# Photocorrosion current of a wired GaAs junction with Au contacts

A GaAs p–n junction carries one Au contact on its p side and one on its n side. Both contacts touch the same oxidizing etchant, and the GaAs itself is covered. Light on the junction then drives a current out of the p-side contact, through the etchant, and back into the n-side contact. This current $I$ shifts the dissolution of the gold, and it is called the photocorrosion current here. For photocurrent $I_L$, saturation current $I_s$, total loop resistance $R$ and diode thermal voltage $V_t$, it is

$$
I = I_L + I_s - \frac{V_t}{R}\,W\!\left[\frac{I_s R}{V_t}\exp\!\left(\frac{(I_L+I_s)R}{V_t}\right)\right],
\qquad V_t=\frac{m k T}{e}.
$$

Here $W$ is the principal Lambert function, $m$ is the ideality factor of the diode, $k$ is the Boltzmann constant, $T$ is the temperature and $e$ is the elementary charge. For $x>0$, $W(x)$ is the positive number that satisfies $W\exp W=x$.

## Premises and signs

**Signs.** $I$ is positive when conventional current leaves the p-side contact and enters the etchant. That contact is then the anode. The junction voltage $V$ is positive when the p side is positive, which is forward bias.

**Junction.** Three currents meet at the junction. The photocurrent $I_L$ and the thermally generated current $I_s$ flow toward the p terminal. The forward current

$$
J = I_s\exp(V/V_t)
$$

flows the other way inside the device. Their balance gives the current delivered to the loop:

$$
I = I_L + I_s - J. \tag{1}
$$

With the expression for $J$ inserted, this is the illuminated diode law $I=I_L-I_s[\exp(V/V_t)-1]$. The state is steady, so no current charges a capacitance. We take $I_s>0$, $R>0$ and $I_L\ge 0$, and there is no shunt path across the junction.

**Contacts.** With the wire open, each contact rests at a potential where gold dissolution and oxidant reduction carry equal and opposite currents. The two contacts have the same metal and surface state and see the same etchant at the same temperature. Their rest potentials are therefore equal, and the loop contains no electrochemical source voltage.

Let $\eta$ be the departure of the p-side contact from its rest potential. The premise of a linear load is that both partial currents respond linearly:

$$
i_{\rm dis}=i_0+\frac{\eta}{R_d},\qquad
i_{\rm red}=i_0-\frac{\eta}{R_r}.
$$

Both are written as magnitudes, and $i_0$ is their common value at rest. The net anodic current is the difference,

$$
I=i_{\rm dis}-i_{\rm red}=\eta\left(\frac1{R_d}+\frac1{R_r}\right)=\frac{\eta}{R_p},
\qquad R_p=\frac{R_dR_r}{R_d+R_r}.
$$

The n-side contact obeys the same kind of law with a resistance $R_n$, and its potential departs by $-IR_n$.

**Loop.** Let $R_e$ be the resistance of the etchant between the contacts, and let $R_m$ be that of the leads and the neutral GaAs. The junction voltage supplies all the drops around the loop:

$$
V = I\,(R_p+R_n+R_e+R_m)=IR. \tag{2}
$$

The resistance inside the device belongs to $R$ as well, because $V$ is the voltage across the junction itself.

**What the current does to the gold.** At the p-side contact the dissolution current rises above its rest value by $\eta/R_d$. As a share of the loop current this is

$$
\frac{i_{\rm dis}-i_0}{I}=\frac{R_p}{R_d}=\frac{R_r}{R_d+R_r}.
$$

The remaining share of $I$ comes from slower reduction of the oxidant at that contact. Hence $I$ is the net current of the contact, and the extra metal loss follows from $I$ times this share.

## First derivation: algebra on the load line

This route fixes the light level and solves the junction law and the load law together.

**Step 1: one equation for one unknown.** Put $V=IR$ into the forward current and use equation (1):

$$
I = I_L+I_s-I_s\exp\!\left(\frac{IR}{V_t}\right). \tag{3}
$$

The unknown $I$ stands both outside and inside the exponential.

**Step 2: there is one real solution.** Define

$$
g(I)=I_L+I_s-I_s\exp(IR/V_t)-I .
$$

Its derivative is $-(I_sR/V_t)\exp(IR/V_t)-1$, which is negative for every real $I$. So $g$ has at most one zero. For $I_L>0$ we have $g(0)=I_L>0$ and $g(I_L)=I_s[1-\exp(I_LR/V_t)]<0$. The zero therefore exists and lies in $0<I<I_L$. For $I_L=0$ the zero is $I=0$.

**Step 3: choose the forward current as the unknown.** Introduce the dimensionless forward current

$$
w=\frac{RJ}{V_t}=\frac{R\,(I_L+I_s-I)}{V_t}.
$$

The second form is equation (1). Solving it for the loop current gives

$$
I=I_L+I_s-\frac{V_t}{R}w,\qquad
\frac{IR}{V_t}=\frac{(I_L+I_s)R}{V_t}-w .
$$

**Step 4: collect the unknown.** Multiply $J=I_s\exp(IR/V_t)$ by $R/V_t$ and insert the last expression:

$$
w=\frac{I_sR}{V_t}\exp\!\left(\frac{(I_L+I_s)R}{V_t}\right)\exp(-w).
$$

Multiplication by $\exp w$ puts every $w$ on the left:

$$
w\exp w = x,\qquad
x=\frac{I_sR}{V_t}\exp\!\left(\frac{(I_L+I_s)R}{V_t}\right). \tag{4}
$$

**Step 5: choose the branch.** Since $J>0$, $w$ is positive. For $w>0$ the function $w\exp w$ has the positive derivative $(1+w)\exp w$, and it rises from zero without bound. Each $x>0$ thus belongs to one positive $w$, which is $W(x)$ on the principal branch. Putting $w=W(x)$ into the expression for $I$ in step 3 gives the result at the top of the page.

## Second derivation: turn up the light from darkness

This route never solves equation (3). It follows how each small addition of photocurrent divides between the junction and the load, and then adds up the shares.

**Step 1: the dark start.** In the dark the load absorbs the power $VI=RI^2\ge 0$. The dark junction has $I=-I_s[\exp(V/V_t)-1]$, so $V$ and $I$ have opposite signs and $VI\le 0$. Both statements hold together if $I=0$ and $V=0$. The forward current at the start is then $J=I_s$.

**Step 2: the current divider.** Raise the photocurrent by $dI_L$ at fixed $I_s$, $V_t$ and $R$. The balance of currents gives

$$
dI_L=dI+dJ .
$$

A voltage change $dV$ alters the forward current by $dJ=(J/V_t)\,dV$. To small changes the junction therefore looks like a resistance

$$
r=\frac{V_t}{J}.
$$

The load obeys $dV=R\,dI$. The added photocurrent meets two parallel paths, $r$ and $R$, with the same voltage change across them. The share that reaches the etchant is

$$
\frac{dI}{dI_L}=\frac{r}{r+R}=\frac{1}{1+w},\qquad w=\frac{R}{r}=\frac{RJ}{V_t}. \tag{5}
$$

The quantity $w$ now has a circuit meaning: it is the load resistance divided by the differential resistance of the junction.

**Step 3: a differential equation for $w$.** The other share passes through the junction:

$$
\frac{dJ}{dI_L}=\frac{w}{1+w}.
$$

Measure the light by $s=I_LR/V_t$. Both $J$ and $I_L$ are scaled by $R/V_t$, so

$$
\frac{dw}{ds}=\frac{w}{1+w},\qquad w(0)=a,\qquad a=\frac{I_sR}{V_t}. \tag{6}
$$

**Step 4: the Lambert function obeys the same equation.** Differentiate $W\exp W=x$ with respect to $x$:

$$
(1+W)\exp(W)\,\frac{dW}{dx}=1 .
$$

Multiply by $x=W\exp W$ and divide by $(1+W)\exp W$. This gives

$$
x\frac{dW}{dx}=\frac{W}{1+W}.
$$

Now take $x(s)=a\exp(a+s)$, for which $dx/ds=x$. By the chain rule,

$$
\frac{d}{ds}W[x(s)]=x\frac{dW}{dx}=\frac{W}{1+W}.
$$

At $s=0$ the argument is $a\exp a$, and the definition of $W$ gives $W(a\exp a)=a$. So $W[a\exp(a+s)]$ satisfies both the differential equation and the starting value in (6).

**Step 5: it is the solution.** The right side of (6) has the derivative $1/(1+w)^2$ with respect to $w$, which does not exceed 1 for $w\ge 0$. It is therefore Lipschitz continuous, and two solutions with the same starting value coincide. Hence

$$
w(s)=W[a\exp(a+s)] .
$$

**Step 6: add up the current.** Integrate $dI=dI_L-dJ$ from the dark state, where $I=0$ and $J=I_s$:

$$
I=I_L-(J-I_s)=I_L+I_s-\frac{V_t}{R}\,W[a\exp(a+s)].
$$

With $a=I_sR/V_t$ and $a+s=(I_L+I_s)R/V_t$ this is again the result.

## What each route assumes

Both routes use the illuminated diode law, the steady state and a load without source voltage. They differ in what they need away from the operating point.

| Question | Algebraic route | Light-sweep route |
|---|---|---|
| Where must the laws hold? | At the operating point | At every light level from dark to $I_L$ |
| What does $R$ mean? | The ratio $V/I$ at that point | The slope $dV/dI$, constant along the sweep |
| May $I_s$ depend on the light? | Yes, if its value at $I_L$ is used | No, it was held fixed in step 2 |
| Which starting state is needed? | None | $I=0$ and $J=I_s$ in the dark |
| Which property of $W$ is used? | Its defining equation | Its differential equation and the value $W(a\exp a)=a$ |

**A curved load.** Suppose the contacts do not respond linearly, but the ratio $V/I$ at the operating point is known. Steps 3 to 5 of the algebraic route use $V=IR$ at that one point, so the formula still returns the current when $R$ is this ratio. The light sweep would need the slope of the load at each level instead.

**Unequal contacts.** If the rest potentials of the two contacts differ, the load law becomes $V=U+IR$ with a constant $U$. The forward current is then $J=I_s\exp[(U+IR)/V_t]$, and steps 3 to 5 of the algebraic route give

$$
I=I_L+I_s-\frac{V_t}{R}\,W\!\left[\frac{I_sR}{V_t}\exp\!\left(\frac{(I_L+I_s)R+U}{V_t}\right)\right].
$$

In the light sweep the divider (5) keeps its form, because $dV=R\,dI$ still holds. Its starting value changes, since a current already flows in the dark.

## Limits and responses

**Small resistance.** From $0<I<I_L$ it follows that $V=IR\to0$ as $R\to0$. Then $J\to I_s$, and equation (1) gives $I\to I_L$.

**Large resistance.** Solve the diode law for the voltage:

$$
V=V_t\ln\frac{I_L+I_s-I}{I_s}.
$$

Since $I>0$, this lies below the open-circuit voltage

$$
V_{\rm oc}=V_t\ln\!\left(1+\frac{I_L}{I_s}\right).
$$

So $I<V_{\rm oc}/R$, and $I\to0$ as $R\to\infty$. The voltage then tends to $V_{\rm oc}$, and $IR\to V_{\rm oc}$. For any $R$ and $I_L>0$ the two bounds combine to

$$
0<I<\min\!\left(I_L,\frac{V_{\rm oc}}{R}\right).
$$

**Response to a change of resistance.** Differentiate (3) at fixed light:

$$
dI=-\frac{J}{V_t}\,(R\,dI+I\,dR)
\quad\Rightarrow\quad
\frac{d\ln I}{d\ln R}=-\frac{w}{1+w}.
$$

Compare this with $dI/dI_L=1/(1+w)$ from (5). The two magnitudes add up to 1. At small $w$, dimming the light lowers the current nearly one for one, while a small relative increase in resistance lowers it by a much smaller relative amount. At large $w$ the current falls nearly in inverse proportion to $R$, and only a small share of any small change in photocurrent reaches the loop.

**The crossover.** Added photocurrent divides equally between junction and load at $w=1$, where $x=\exp(1)$. Taking the logarithm of $x$ in (4) gives the photocurrent at which this happens:

$$
I_L^{*}=\frac{V_t}{R}\left[1+\ln\frac{V_t}{I_sR}\right]-I_s .
$$

It describes an illuminated state when the right side is positive.

## Worked example

Take a model junction at 300 K with a given photocurrent of 0.1 mA. The ideality factor 1.5 and the saturation current 10⁻¹² A are assumed, as are the four loop resistances in the table. The currents below therefore belong to this model.

The diode thermal voltage is 0.0388 V, and the open-circuit voltage is 0.714 V.

| $R$ (Ω, assumed) | $I$ (mA) | $V=IR$ (V) | $w$ | $dI/dI_L$ |
|---|---|---|---|---|
| 1000 | 0.100 | 0.100 | 3.40 × 10⁻⁷ | 1.00 |
| 7000 | 0.0895 | 0.627 | 1.89 | 0.346 |
| 10000 | 0.0671 | 0.671 | 8.48 | 0.105 |
| 100000 | 0.00711 | 0.711 | 240 | 0.00416 |

In the first row $w$ is below 1, and more than half of a small added photocurrent reaches the loop. In the other three rows $w$ is above 1, and more than half of it passes through the junction. In the last row the junction voltage is 0.996 of the open-circuit voltage.

The loop current follows the bound $I_L$ at small resistance and the bound $V_{\rm oc}/R$ at large resistance, and it falls furthest below the lower of the two, in relative terms, where they cross, at $R=V_{\rm oc}/I_L$ = 7140 Ω. The plot shows $I$ and both bounds against $R$ for the model junction, with the photocurrent held at 0.1 mA, the saturation current at 10⁻¹² A, the ideality factor at 1.5 and the temperature at 300 K.

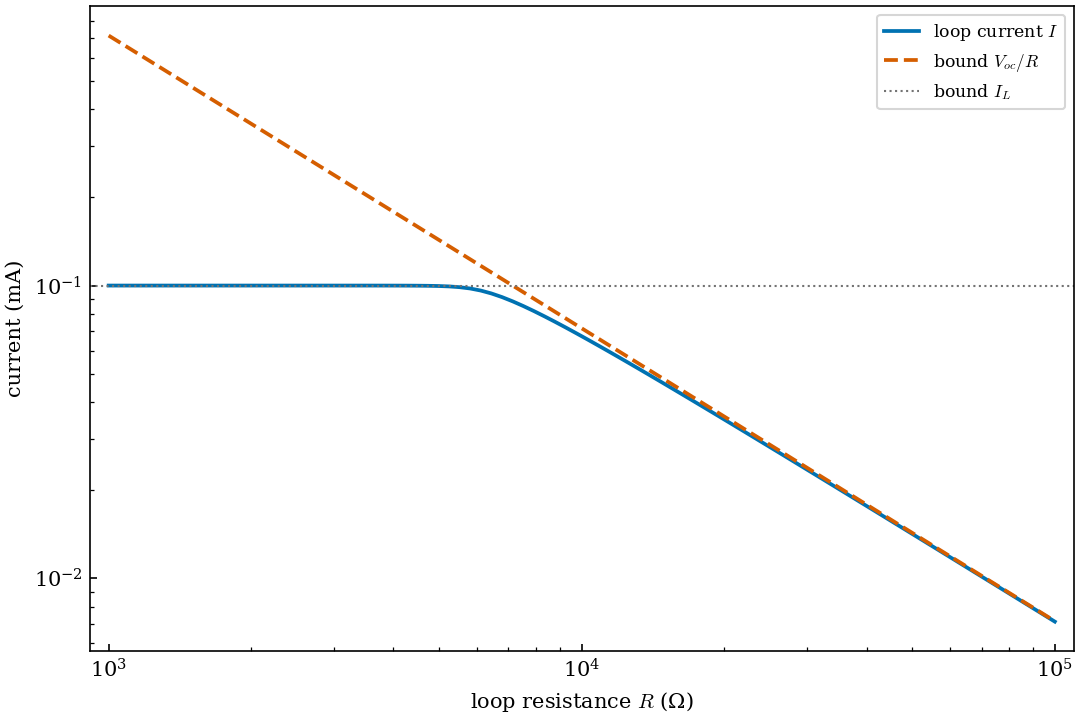

For the third row the crossover photocurrent is 0.0627 mA. The given photocurrent lies above it, in agreement with the value of $w$ in that row.

## Computing the current without a large exponential

The argument $x$ grows exponentially with $I_LR/V_t$. Its logarithm does not:

$$
w+\ln w=L,\qquad
L=\ln\frac{I_sR}{V_t}+\frac{(I_L+I_s)R}{V_t}.
$$

Newton's method for $f(w)=w+\ln w-L$ has $f'(w)=(1+w)/w$, so each step reads

$$
w_{\rm new}=w\,\frac{1+L-\ln w}{1+w}.
$$

Start at $w=1$ if $L\ge1$, and at $w=\exp(L-1)$ if $L<1$. In both cases $f\le0$ at the start, so the start does not lie above the root. Because $f$ rises and is concave, its tangent lies on or above it. The zero of the tangent then cannot pass the root, and the iterates rise toward it.

In the third row $L$ is 10.6. Four steps from $w=1$ give 5.80852, 8.40986, 8.47937 and 8.47940. The last value gives a current of 0.0671 mA, in agreement with the table.